# The evolution equation of hierarchical reference theory

Hierarchical reference theory builds the free energy of a fluid by switching on its attraction one shell of wave vectors at a time, from short wavelengths to long. The evolution equation gives the change in free energy produced by each shell.

## 1. Premises and conventions

1. The fluid is classical and homogeneous, with one component at temperature $T$ and number density $\rho$, in the thermodynamic limit. Its Helmholtz free energy is $A$, its volume is $V$, and $\beta=1/k_BT$.
2. The pair potential is a repulsive reference part plus an isotropic attraction $w(r)\le0$. The attraction has a finite second moment and an integrable Fourier transform.
3. Each intermediate system defined below has a free energy that is smooth in $\rho$, and positive, finite density fluctuations.

Primes denote derivatives with respect to $\rho$. We write

$$\phi(k)=-\beta\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,w(r),\qquad \int_k\equiv\int\frac{d^3k}{(2\pi)^3}=\int_0^\infty\frac{k^2\,dk}{2\pi^2},$$

so that $\phi(0)>0$.

With $g(r)$ the pair distribution function, the fluctuation spectrum $F(k)$ is the Fourier transform of $\rho^2[g(r)-1]+\rho\,\delta(\mathbf r)$. The direct correlation function $c(k)$ is defined to include the ideal-gas term $-1/\rho$. The Ornstein–Zernike relation and the compressibility sum rule then read

$$F(k)=-\frac1{c(k)},\qquad c(0)=-\left(\frac{\beta A}{V}\right)''.\tag{1}$$

## 2. Switching on the attraction

Let $\theta(q)$ be a smooth step that rises from 0 at $q=-\Delta$ to 1 at $q=0$. The *Q-system* is the fluid whose attraction $w_Q(r)$ corresponds to

$$\phi_Q(k)=\theta(k-Q)\,\phi(k).$$

It is the reference fluid for $Q\to\infty$ and the full fluid at $Q=0$. Denote its value of $\beta A/V$ by $\hat a_Q$.

Differentiating the logarithm of the partition function at fixed $\rho$ and $T$ gives the thermal average of the derivative of the energy. For a pair potential this is

$$\partial_Q\hat a_Q=\frac{\beta\rho^2}{2}\int d^3r\,g_Q(r)\,\partial_Qw_Q(r).$$

By the definition of $F$, the function $\rho^2g_Q$ equals $\rho^2-\rho\,\delta(\mathbf r)$ plus the inverse transform of $F_Q$. Parseval's theorem turns these three pieces into

$$\partial_Q\hat a_Q=-\frac{\rho^2}{2}\,\partial_Q\phi_Q(0)+\frac\rho2\int_k\partial_Q\phi_Q(k)-\frac12\int_kF_Q(k)\,\partial_Q\phi_Q(k).\tag{2}$$

The first term is the mean-field energy, the second removes the interaction of a particle with itself, and the third carries the fluctuations.

## 3. Including the mean-field part

The first two terms of (2) are total derivatives in $Q$. We absorb them by adding the missing attraction $\phi-\phi_Q$ at mean-field level:

$$a_Q=\hat a_Q-\frac{\rho^2}{2}\,[\phi(0)-\phi_Q(0)]+\frac\rho2\int_k[\phi(k)-\phi_Q(k)],\tag{3}$$

$$C_Q(k)=c_Q(k)+\phi(k)-\phi_Q(k).\tag{4}$$

At $Q=0$ the additions vanish, so $a_0$ and $C_0$ belong to the full fluid. For $Q\to\infty$, with $a_R$ the reference value of $\beta A/V$, we obtain the mean-field initial condition

$$a_\infty=a_R-\frac{\rho^2}{2}\,\phi(0)+\frac\rho2\int_k\phi(k).\tag{5}$$

Two density derivatives of (3) give $a_Q''=\hat a_Q''-\phi(0)+\phi_Q(0)$. Comparison with (1) and (4) shows that the sum rule keeps its form:

$$C_Q(0)=-a_Q''.\tag{6}$$

On differentiating (3) with respect to $Q$, the added terms cancel the first two terms of (2). In the remaining term, (1) and (4) give $1/F_Q=(1-\theta)\phi-C_Q$, and $\partial_Q\theta(k-Q)=-\partial_k\theta(k-Q)$. Hence

$$\partial_Qa_Q=\frac1{4\pi^2}\int_0^\infty dk\,k^2\,\frac{\phi(k)\,\partial_k\theta}{(1-\theta)\,\phi(k)-C_Q(k)}.\tag{7}$$

## 4. The sharp cutoff

As $\Delta\to0$, the factor $\partial_k\theta$ concentrates at $k=Q$, where the denominator jumps. The two must therefore be integrated together.

In the diagram expansion of $c_Q$, the step enters directly through the single bond $\phi_Q(k)$, which (4) subtracts. Every other $\phi_Q$ bond lies in a loop and is integrated over. We accordingly take as a premise that $C_Q(k)$ stays continuous at $k=Q$.

The quantities $k^2$, $\phi$ and $C_Q$ can then be evaluated at $k=Q$, and $\theta$ becomes the integration variable:

$$\int_0^1\frac{\phi\,d\theta}{(1-\theta)\phi-C_Q}=\ln\frac{\phi-C_Q}{-C_Q}.$$

Premise 3 keeps the denominator positive over the whole interval. The result is the **evolution equation**

$$\boxed{\;\frac{\partial a_Q}{\partial Q}=\frac{Q^2}{4\pi^2}\,\ln\left[1-\frac{\phi(Q)}{C_Q(Q)}\right]\;}\tag{8}$$

It holds under premises 1–3 and the continuity of $C_Q$. Since $C_Q(Q)<0$, a shell with $\phi(Q)>0$ makes the logarithm positive. Including that shell, which means lowering $Q$, lowers $a_Q$.

## 5. An Ornstein–Zernike closure

Equation (8) needs $C_Q$ at $k=Q$, whereas (6) fixes it at $k=0$. To close the equation we assume that $C_Q$ has the wave-vector dependence of the attraction:

$$C_Q(k)=-a_Q''+\phi(k)-\phi(0).\tag{9}$$

This satisfies (6) and turns (8) into a partial differential equation in $Q$ and $\rho$:

$$\partial_Qa_Q=\frac{Q^2}{4\pi^2}\,\ln\frac{a_Q''+\phi(0)}{a_Q''+\phi(0)-\phi(Q)}.\tag{10}$$

The angular average of $e^{-i\mathbf k\cdot\mathbf r}$ is $\sin(kr)/kr=1-k^2r^2/6+\dots$, so at small $k$ the closure has the Ornstein–Zernike form

$$C_Q(k)\simeq-a_Q''-bk^2,\qquad b=-\frac\beta6\int d^3r\,r^2w(r)>0.$$

For the full fluid, $F(k)\simeq1/(a_0''+bk^2)$, which defines the correlation length $\xi=\sqrt{b/a_0''}$. At a critical point $a_0''=0$ and $F\propto k^{-2}$. The exponent $\eta$ is defined there by $F\propto k^{-2+\eta}$, so the closure implies $\eta=0$.

## 6. Reduction at small Q

In $d$ dimensions the prefactor $Q^2/4\pi^2$ becomes $K_dQ^{d-1}/2$, where $K_d$ is the area of the unit sphere divided by $(2\pi)^d$. The factor $1/6$ in $b$ becomes $1/(2d)$. With $\rho_c$ the critical density and $Q_0$ a fixed wave number, define

$$t=\ln\frac{Q_0}{Q},\qquad x=(\rho-\rho_c)\sqrt{\frac{b}{K_dQ^{d-2}}},$$

$$a_Q=\alpha_Q+\mu\,(\rho-\rho_c)+K_dQ^d\,u(x,t).$$

Here $\mu$ is a constant and $\alpha_Q$ is independent of density. Letter subscripts on $u$ denote partial derivatives, and the scaling gives $a_Q''=bQ^2u_{xx}$.

For $Q\to0$ at fixed $u_{xx}$, the numerator in (10) tends to $\phi(0)$ and the denominator behaves as $bQ^2(1+u_{xx})$. The logarithm becomes

$$\ln\frac{\phi(0)}{bQ^2}-\ln(1+u_{xx}).$$

We choose $\alpha_Q$ to absorb the first term, which does not depend on density. By the chain rule at fixed $\rho$,

$$\partial_Q(K_dQ^du)=K_dQ^{d-1}\left[d\,u-\frac{d-2}{2}\,x\,u_x-u_t\right].$$

Equating this to $-\tfrac12K_dQ^{d-1}\ln(1+u_{xx})$ gives

$$u_t=d\,u-\frac{d-2}{2}\,x\,u_x+\frac12\ln(1+u_{xx}).\tag{11}$$

This is the renormalization-group equation in the local-potential approximation. No parameter of the pair potential remains in it.

## 7. The correlation-length exponent

Assume that at the critical point the flow approaches a fixed point of (11) that is even in $x$. Assume also that, apart from a constant, one even perturbation grows, as $e^{yt}$, with amplitude proportional to $\tau=(T-T_c)/T_c$.

The flow near the fixed point then depends on temperature through $\tau e^{yt}$. At $\rho=\rho_c$ and for $T$ just above $T_c$, it leaves the fixed point at $Q\sim Q_0\tau^{1/y}$, and this wave number sets $1/\xi$. Thus, along this path, $\xi\propto\tau^{-\nu}$ with $\nu=1/y$.

### Near four dimensions

Put $d=4-\epsilon$ and $u=u_0+u_2x^2/2!+u_4x^4/4!+u_6x^6/6!+\dots$ Matching powers of $x$ in (11) gives

$$\frac{du_2}{dt}=2u_2+\frac{u_4}{2(1+u_2)},$$

$$\frac{du_4}{dt}=\epsilon u_4+\frac{u_6}{2(1+u_2)}-\frac{3u_4^2}{2(1+u_2)^2}.$$

The equation for $u_6$ has the linear term $(2\epsilon-2)u_6$ and a source proportional to $u_4^3$. For $u_4$ of order $\epsilon$, the fixed-point value of $u_6$ is therefore of order $\epsilon^3$. To first order the nonzero fixed point is $u_4^*=2\epsilon/3$, $u_2^*=-\epsilon/6$.

In the linearized flow, the derivative of $du_4/dt$ with respect to $u_2$ is of order $\epsilon^2$. The first-order eigenvalues are thus the diagonal entries, $2-\epsilon/3$ and $-\epsilon$. The positive one gives

$$\nu=\frac12+\frac{\epsilon}{12}+O(\epsilon^2).$$

### Three dimensions

Put $s=x^2/2$ and $f=u_s$, so that $u_{xx}=f+2sf_s$. Differentiating (11) with respect to $s$ at $d=3$ gives

$$f_t=2f-sf_s+\frac{3f_s+2sf_{ss}}{2(1+f+2sf_s)}.\tag{12}$$

Write $f$ as a polynomial of degree $M$ in $s-1$, and match the Taylor coefficients of (12) through order $M$. This leaves $M+1$ ordinary differential equations. We start Newton's method for $M=7$ from the cubic with coefficients 0.05, 0.72, 0.23 and 0.02 in ascending order, and for $M=11$ from the $M=7$ solution. It locates the fixed point with $f<0$ at $s=0$, and the Jacobian of the flow there has the positive eigenvalue $y$.

| Degree $M$ | $y$ | $\nu=1/y$ |
|---|---|---|
| 7 | 1.4503 | 0.6895 |
| 11 | 1.4504 | 0.6895 |

The two truncations agree to within one percent. We take $\nu\approx$ 0.6895 as the three-dimensional exponent of closure (9).

## 8. Illustration: a Lennard-Jones model of methane

Represent methane process gas at $T$ = 190.6 K by the potential $4w_0[(\sigma/r)^{12}-(\sigma/r)^6]$. The parameters $w_0/k_B$ = 150 K and $\sigma$ = 0.37 nm are assumed, so the results belong to the model.

Split the potential at its minimum $r_m=2^{1/6}\sigma$. The attraction $w$ equals $-w_0$ inside $r_m$ and the full potential outside. Integration over the two regions gives

$$\phi(0)=4\pi\beta w_0r_m^3\left(\frac13+\frac23-\frac19\right)=\frac{32\pi}{9}\,\beta w_0r_m^3,$$

$$b=\frac{2\pi}{3}\,\beta w_0r_m^5\left(\frac15+2-\frac17\right)=\frac{48\pi}{35}\,\beta w_0r_m^5.$$

At finite wave number we integrate $\phi(Q)=-(4\pi\beta/Q)\int_0^\infty r\,w(r)\sin(Qr)\,dr$ numerically.

For the reference we assume hard spheres of diameter $\sigma$ with the Carnahan–Starling free energy

$$a_R=\rho\left[\ln(\rho\Lambda^3)-1+\frac{4\zeta-3\zeta^2}{(1-\zeta)^2}\right],\qquad\zeta=\frac{\pi\rho\sigma^3}{6}.$$

The thermal wavelength $\Lambda$ drops out of $a_R''$. We start the flow from the mean-field function (5) at an assumed cutoff $Q_0\sigma$ = 1, so that $a_{Q_0}''=a_R''-\phi(0)$.

Choose the density at which $a_R''$ is smallest, where $a_R'''=0$. Two density derivatives of (10) then give the initial rate of change of the curvature:

$$\partial_Qa_Q''\Big|_{Q_0}=-\frac{Q_0^2}{4\pi^2}\,\frac{a_R''''\,\phi(Q_0)}{a_R''\,[a_R''-\phi(Q_0)]}.\tag{13}$$

| Quantity | Value |
|---|---|
| $\rho$ | 4.92 nm⁻³ |
| $Q_0$ | 2.70 nm⁻¹ |
| $\phi(0)$ | 0.630 nm³ |
| $\phi(Q_0)$ | 0.436 nm³ |
| $b$ | 0.0419 nm⁵ |
| $a_R''$ | 0.562 nm³ |
| $a_R''''$ | 0.0229 nm⁹ |
| $a_{Q_0}''$ | −0.0674 nm³ |
| $C_{Q_0}(Q_0)$, from (9) | −0.127 nm³ |
| $\partial_Qa_Q$, from (8) | 0.276 nm⁻² |
| $\partial_Qa_Q''$, from (13) | −0.0259 nm⁴ |

The starting curvature is negative. Since $\phi(0)\propto1/T$, it vanishes at the mean-field critical temperature $T\phi(0)/a_R''$ = 213 K, which lies above the chosen temperature. The logarithm in (8) is nevertheless defined, because $-C_{Q_0}(Q_0)$ and $\phi(Q_0)-C_{Q_0}(Q_0)=a_R''$ are both positive.

Both rates refer to increasing $Q$. As the cutoff is lowered, the free energy falls and its curvature rises, initially by 0.0701 nm³ per unit of $t$. This is 1.04 times the magnitude of the starting curvature, so the first shells act against the mean-field instability.

Differentiating (10) twice with respect to density, the step that led to (13), also gives the initial rate $\partial_ta_Q''=-Q_0\,\partial_Qa_Q''$ at densities where $a_R'''\ne0$. The plot shows this rate and the starting curvature $a_R''-\phi(0)$ against $\rho$, at $T$ = 190.6 K and $Q_0\sigma$ = 1. The curvature is negative in an interval around the tabulated density, 4.92 nm⁻³, and the first shells raise it most strongly on the low-density side of that interval.

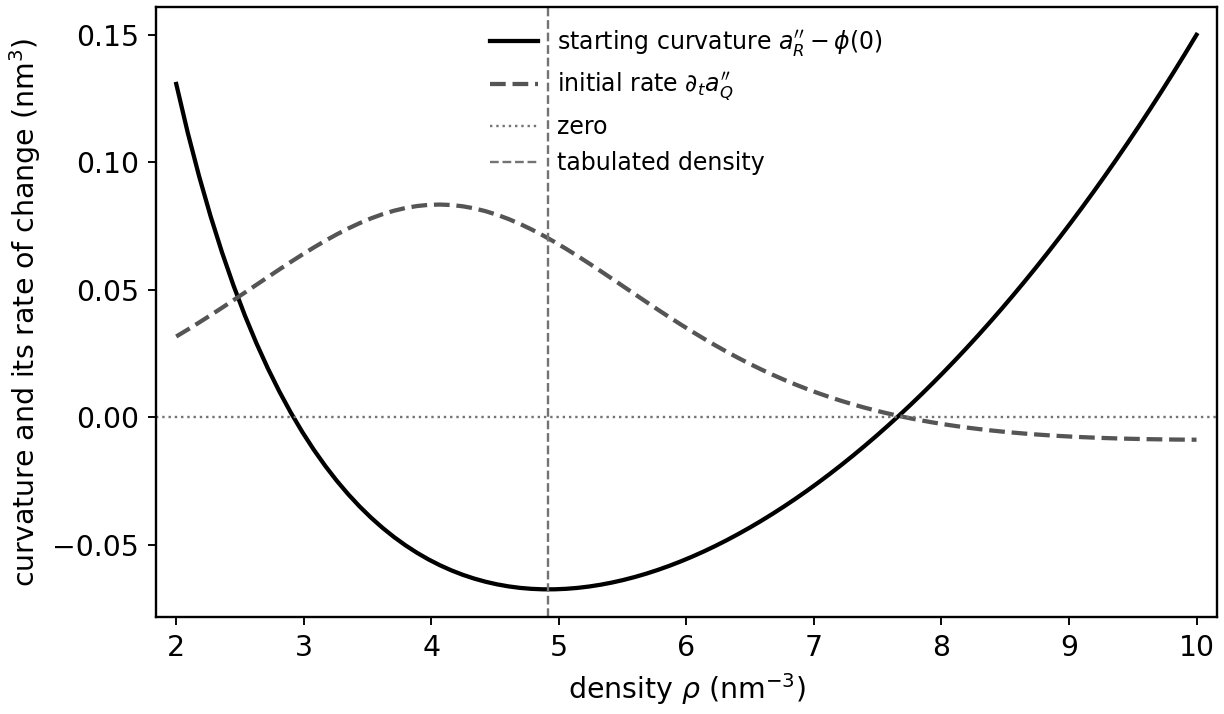

At the critical density and just above the model's own critical temperature, under the premises of Section 7, halving $\tau$ multiplies the correlation length by $2^\nu$ = 1.61. The mean-field function (5) has $a_\infty''\propto\tau$ at its critical density and gives the factor $\sqrt2$.